## Bath orbitals and the motion of an electron

In quantum embedding, a small fragment of a system is joined to a few *bath orbitals* that stand in for everything else. For non-interacting electrons in their ground state, one fragment site needs at most one bath orbital per spin. The example is a half-infinite tight-binding chain with hopping $t$ between neighbours. Its end, site 1, is the fragment, and the bath orbital is built from the half-filled ground state. One electron is now placed on site 1 of the otherwise empty chain and released. Its motion is calculated twice: in the whole chain, and in the two-orbital model alone.

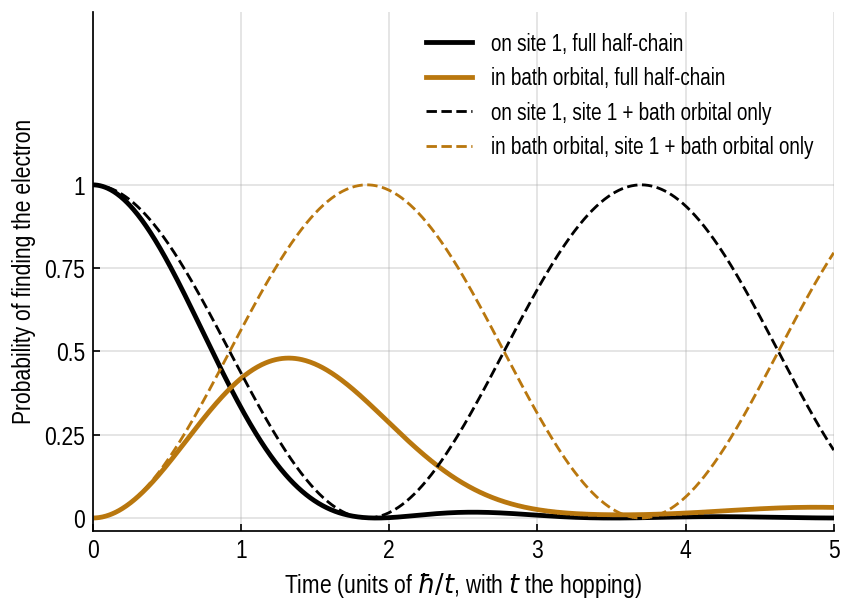

**Departure.** The two orange curves rise together from zero, while the black ones soon separate. The electron therefore enters the bath orbital at the same initial rate in both calculations, but in the full chain it also has another way out. At time 0.5 the solid black curve has lost about 0.22, and the solid orange curve has gained only about 0.15, roughly 70% of the loss.

This share reflects the shape of the bath orbital. From site 1 the electron can hop only to site 2, where the bath orbital has amplitude $8/(3\pi)\approx0.85$ and hence weight 0.72. The rest of the bath orbital is a tail over sites 4, 6, 8 and so on. The part of site 2 that the bath orbital leaves out is the second exit.

**An empty site.** Shortly before time 2, both black curves touch zero, at nearly the same moment. An observer who watched only site 1 would find the two calculations in close agreement. The orange curves show where the electron is. In the two-orbital model it is in the bath orbital with certainty. In the chain, the height of the solid orange curve at that moment gives the probability of finding it there, and the distance from that height up to 1 is the probability that it has left both orbitals. The second is the larger.

**Return or escape.** The dashed black curve then climbs back to 1. The model has just two levels, at $\pm0.85\,t$, and their separation of $1.70\,t$ fixes the time of return:

$$T=\frac{2\pi\hbar}{1.70\,t}\approx3.7\,\frac{\hbar}{t}.$$

At this time both solid curves lie close to the axis. The electron in the chain has moved on, and with no far end to reflect it, nothing sends it back as a whole.

**Why the same bath is exact at rest.** Site 1 and the bath orbital can be combined into two new orbitals, their normalized sum and difference. The sum lies entirely within the filled half of the band, the difference entirely within the empty half. Filling the sum reproduces the ground-state occupation of site 1 and its coherence with the bath orbital exactly. For this purpose it matters only which states are filled, not how their energies are distributed.

Motion depends on that distribution. The sum contains band states with energies from $-2t$ to 0, and the difference contains their mirror images from 0 to $2t$. The two-orbital model replaces each range by its weighted mean, which is where the levels $\pm0.85\,t$ come from. Two sharp energies come back into step after every period $T$; a continuous range drifts out of step, and the electron spreads along the chain.

**Extending the bath.** The early separation of the black curves suggests the first orbital to add: the part of site 2 orthogonal to the bath orbital, normalized. With it, the model contains the whole of site 2, and the initial loss from site 1 becomes $(t\tau/\hbar)^2$, as in the chain, where $\tau$ is the elapsed time. Further orbitals extend the agreement to later times. Any finite set still has discrete levels, however, so its electron must eventually come back arbitrarily close to its starting state.